Dear colleague,

Your electrons, accelerated through $U=$ 15 kV, land on a mask whose charging pattern has the period $L=$ 50 mm, and a grounded plate stands $H=$ 3 mm above the mask. In which direction, and by how much, does the displacement of the landing point change when you alter one condition at a time? I derive the displacement first and then take six changes, each by reasoning and then by calculation.

## Premises and the landing shift

The mask surface is the plane $z=0$ and the plate is the plane $z=H$, both laterally unbounded. I model the plate as an unbroken conductor at zero potential, which electrons of charge $-e$ and mass $m$ cross at normal incidence with kinetic energy $eU$. The gap holds neither space charge nor magnetic field. The surface potential $V(\mathbf r)$, with $\mathbf r=(x,y)$, is static. Unless I say otherwise, I work to first order in $V/U$, taking the force along the undeflected path at constant speed $v$, and use the nonrelativistic relation $mv^2=2eU$. The shift $\mathbf d$ is measured from the landing point for $V=0$.

Write $V=\sum_{\mathbf k}V_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ and $k=|\mathbf k|$. The solution of Laplace's equation that equals $V$ on the mask and vanishes on the plate has the modes

$$\phi_{\mathbf k}(z)=V_{\mathbf k}\,\frac{\sinh k(H-z)}{\sinh kH}.$$

The lateral force on an electron is $+e\nabla_\perp\phi$. While crossing a layer $dz$ at height $z$, the electron gains the lateral velocity $e\nabla_\perp\phi\,dz/(mv)$, which it keeps for the remaining time $z/v$. Adding the layers gives

$$\mathbf d=\frac{1}{2U}\int_0^H z\,\nabla_\perp\phi\,dz. \tag{1}$$

Since $\int_0^H z\sinh k(H-z)\,dz=\sinh(kH)/k^2-H/k$, each mode contributes

$$\mathbf d_{\mathbf k}=\frac{i\mathbf k\,V_{\mathbf k}}{2U}\,G(k),\qquad G(k)=\frac1{k^2}-\frac{H}{k\sinh kH}. \tag{2}$$

The integrand that defines $G$ is positive, so every mode pushes the electrons up its own potential gradient, away from the negative regions.

For short waves, $kH\gg1$, the field dies out within a height $1/k$ and $G\to1/k^2$. For long waves, $kH\ll1$, expansion of the hyperbolic sine gives

$$G=\frac{H^2}{6}\left[1-\frac{7}{60}(kH)^2+\dots\right]. \tag{3}$$

The leading term is independent of $k$, and $i\mathbf k$ stands for the gradient. A pattern made of long waves therefore obeys the local law

$$\mathbf d(\mathbf r)=\frac{H^2}{12U}\,\nabla V(\mathbf r). \tag{4}$$

One factor $H$ is the length over which the force acts, and the other is the lever arm.

## The reference case

I take $V=V_0\sin qx$ with $q=2\pi/L$ and an assumed amplitude $V_0=$ 1 V. All shifts quoted below belong to this model. Equation (2) gives $d_x=D\cos qx$, with

$$D=\frac{V_0}{2Uq}\left(1-\frac{u}{\sinh u}\right)=\frac{V_0H}{2U}\left(\frac1u-\frac1{\sinh u}\right),\qquad u=qH. \tag{5}$$

Here $u=$ 0.377 and $D=$ 6.18 nm. The shift is largest where the potential crosses zero, and it reverses when the potential is reversed. The local law gives 6.28 nm, too large by 1.7 %, so I use it for the reasoning.

## 1. You double the beam voltage

*Reasoning.* At the same surface potential the force is unchanged. The displacement grows as the square of the flight time, and that square is proportional to $1/U$. The shift should halve, whatever the pattern.

*Calculation.* Equation (5) gives 3.09 nm. To include relativity, divide the lateral impulse $e\nabla_\perp\phi\,dz/v$ by the momentum $p$ to obtain the deflection angle. The denominator $2U$ in (1) then becomes

$$\frac{pv}{e}=U\,\frac{2+\eta}{1+\eta},\qquad \eta=\frac{eU}{mc^2},$$

where $c$ is the speed of light. This raises the reference shift by 1.4 % and the shift at doubled voltage by 2.9 %. Doubling the voltage then multiplies the shift by 0.507, a little more than one half. The remaining changes are treated nonrelativistically.

## 2. You move the plate at fixed surface potential

*Reasoning.* Lowering the plate shortens both the path and the lever arm. Halving the gap should divide the shift by four, and doubling it should multiply the shift by four. The growth must level off once the gap is several times the reach $1/q$ of the field. Removing the plate replaces $H^2/6$ by $1/q^2$, a factor $6/u^2=$ 42.2.

*Calculation.* In the first form of (5) the gap enters through the screening factor $S(u)=1-u/\sinh u$. Its derivative,

$$S'(u)=\frac{u\cosh u-\sinh u}{\sinh^2u},$$

is positive because $\tanh u<u$. Lowering the plate thus reduces the shift of a sinusoidal pattern of any period.

Half the gap gives 1.56 nm, a factor 0.253. Twice the gap gives 23.6 nm, a factor 3.81. Both changes are weaker than the square law, as the negative correction in (3) requires. For $H\to\infty$ we have $S\to1$ and a shift of 265 nm, so your plate reduces the shift by a factor of 42.9.

## 3. You shorten the period at fixed amplitude

*Reasoning.* Halving the period doubles the gradient and should double the shift. For short waves, however, the gradient grows as $q$ while path and lever arm each shrink as $1/q$, so the shift falls as $1/q$. There must be a maximum in between, with $qH$ of order one.

*Calculation.* Half the period gives 11.8 nm, a factor 1.91. By the second form of (5), the shift at fixed $H$ is stationary where

$$\sinh^2u-u^2\cosh u=\sum_{n=2}^{\infty}\frac{2^{2n-1}-2n(2n-1)}{(2n)!}\,u^{2n}=0.$$

The first coefficient is negative and all later ones are positive. The series divided by $u^4$ therefore rises monotonically and has one positive root, $u=$ 2.68. The worst period is 7.04 mm, and its shift is 23.5 nm.

Below that period the response changes sign: a finer pattern gives a smaller shift. At a period of 1 mm, the short-wave limit predicts 0.844 times the local-law value of the reference case. Equation (5) gives 5.31 nm, which is 0.858 times the reference shift. The field of this pattern hardly reaches the plate, and halving the gap multiplies its shift by 0.9985.

The figure compares the shift (5) for the gap $H=$ 3 mm and for half that gap with the local law (4) for the full gap and with the shift $V_0/(2Uq)$ without a plate, as functions of the period at $U=$ 15 kV and $V_0=$ 1 V. At short periods both gaps give the same shift as no plate at all, while at long periods the full gap follows the local law and halving it divides the shift by nearly four. The maximum lies between these regimes, at 7.04 mm for the full gap and at half that period for half the gap.

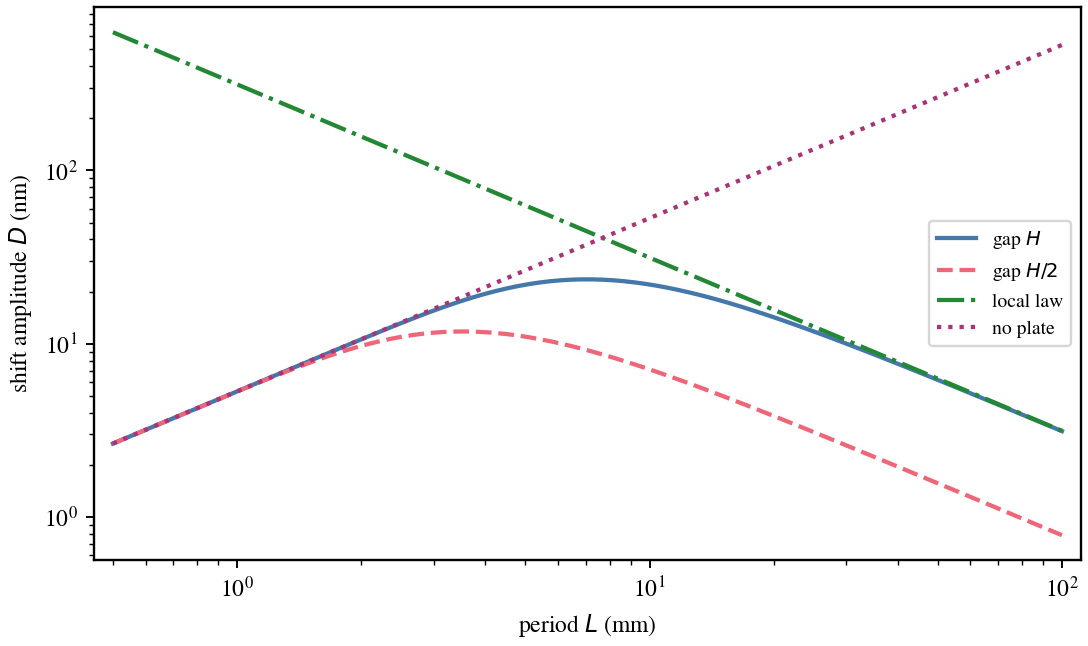

## 4. You sharpen the edges

Replace the sine by a square wave with the same period and the same extremes $\pm V_0$.

*Reasoning.* The local law fails to resolve distances shorter than about $H$, because $G$ falls off for $kH>1$. A step of height $2V_0$ should act like a slope of about $2V_0/H$, in place of $qV_0$. The peak shift should rise by a factor of roughly $2/u=$ 5.3. One power of $H$ cancels, so the peak should be proportional to the gap.

*Calculation.* The partial-fraction expansion of $1/\sinh$ turns (2) into

$$G(k)=2\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{k^2+(n\pi/H)^2}.$$

In one dimension $2/(k^2+a^2)$ is the Fourier transform of $e^{-a|x|}/a$. Inverting term by term and summing the logarithmic series gives, for a potential that depends on $x$ alone,

$$d_x(x)=\frac1{2U}\int_{-\infty}^{\infty}g(x-x')\,V'(x')\,dx',\qquad g(x)=\frac H\pi\ln\!\left(1+e^{-\pi|x|/H}\right).$$

The kernel $g$ is positive and has the area $G(0)=H^2/6$. The shift is thus the local law applied to an averaged slope, with a weight whose tails decay over the length $H/\pi$. For a single rising edge at $x=0$ we have $V'=2V_0\,\delta(x)$, and

$$d_x(x)=\frac{V_0H}{\pi U}\ln\!\left(1+e^{-\pi|x|/H}\right). \tag{6}$$

The peak, $V_0H\ln2/(\pi U)$, is 44.1 nm, or 7.14 times the reference shift. At a distance $H$ from the edge, 6.1 % of the peak remains. The other edges lie at multiples of $L/2$ and add an alternating series of decreasing terms. They change the peak by a fraction smaller than $2e^{-\pi L/2H}/\ln2=$ 1.2 × 10⁻¹¹. Halving the gap halves the peak of (6), to 22.1 nm.

## 5. You halve the gap at fixed charge

Return to the sine, and let its potential come from an immobile sheet charge on a dielectric of thickness $b$ and relative permittivity $\varepsilon_r$, which lies on a grounded conductor. I assume $\varepsilon_r=$ 4 and compare two assumed thicknesses, a film of 300 nm and a slab of 6 mm. In each case the charge is chosen to give the amplitude $V_0$ at the original gap.

*Reasoning.* In the long-wave limit, $qH\ll1$ and $qb\ll1$, the charge sees two capacitances in parallel, $\varepsilon_0\varepsilon_r/b$ and $\varepsilon_0/H$ per unit area. The plate's share of the total is $\chi=b/(b+\varepsilon_rH)$. Halving the gap doubles the plate's capacitance and divides the potential by $1+\chi$. The shift should fall further than at fixed potential, by the factor $1/[4(1+\chi)]$. I use this limit as an estimate in both cases. For the film $\chi=$ 2.5 × 10⁻⁵, and for the slab, where $qb=$ 0.75, it gives $\chi=$ 0.333.

*Calculation.* Inside the dielectric a mode varies as $\sinh k(z+b)/\sinh kb$. Gauss's law at the surface relates its amplitude to the charge density $\sigma_{\mathbf k}$:

$$V_{\mathbf k}=\frac{\sigma_{\mathbf k}}{\varepsilon_0k\,(\coth kH+\varepsilon_r\coth kb)}. \tag{7}$$

On the film, halving the gap lowers the potential by the fraction 2.4 × 10⁻⁵, so fixed charge and fixed potential give the same response to that accuracy. On the slab the potential is multiplied by 0.777, and (2) with (7) multiplies the shift by 0.197.

## 6. You add a uniform negative potential

Add a constant $V_s=$ −300 V to the reference surface potential, with the plate still grounded.

*Reasoning.* A constant exerts no lateral force, but a negative one slows the electrons and gives the pattern more time to act. The shift must grow. The kinetic energy in the gap lies between $e(U+V_s)$ and $eU$, so the factor lies between 1 and $U/(U+V_s)=$ 1.020.

*Calculation.* I keep all orders in $V_s$, with $U+V_s>0$, and first order in the pattern, which I treat in the long-wave limit. The vertical motion is uniformly accelerated from the speed $v$ to $wv$, where $w=\sqrt{1+V_s/U}$, and takes the time $T=2H/[v(1+w)]$. At time $t$ the electron has covered the fraction

$$s(t)=\frac1H\left[vt+\frac{(w-1)\,vt^2}{2T}\right]$$

of the gap, and the lateral force is $s\,e\nabla V$. Integrating twice gives

$$\mathbf d=\frac{e\nabla V}{m}\int_0^T s(t)\,(T-t)\,dt=\frac{H^2\nabla V}{12U}\cdot\frac{2(w+3)}{(1+w)^3}.$$

The last factor is $1-5V_s/(8U)$ to first order in $V_s$. Its full value for your offset is 1.013, an increase of 1.3 %.

## Predictions compared with the calculation

Each entry is the factor by which the largest shift is multiplied.

| Change from the reference case | By reasoning | By calculation |
|---|---|---|
| Beam voltage doubled | 1/2 | 1/2, or 0.507 with relativity |
| Gap halved at fixed potential | 1/4 | 0.253 |
| Gap doubled at fixed potential | 4 | 3.81 |
| Plate removed | 42.2 | 42.9 |
| Period halved | 2 | 1.91 |
| Period reduced to 1 mm | 0.844 | 0.858 |
| Sine replaced by square wave | about 5 | 7.14 |
| Gap halved at fixed charge on the slab | 0.188 | 0.197 |
| Offset of −300 V, long-wave limit | 1 to 1.020 | 1.013 |

Your gain from halving the gap at fixed potential thus depends on the pattern: the shift is multiplied by 0.253 for the 50 mm sine, by 1/2 at a sharp edge, and by 0.9985 for the 1 mm sine.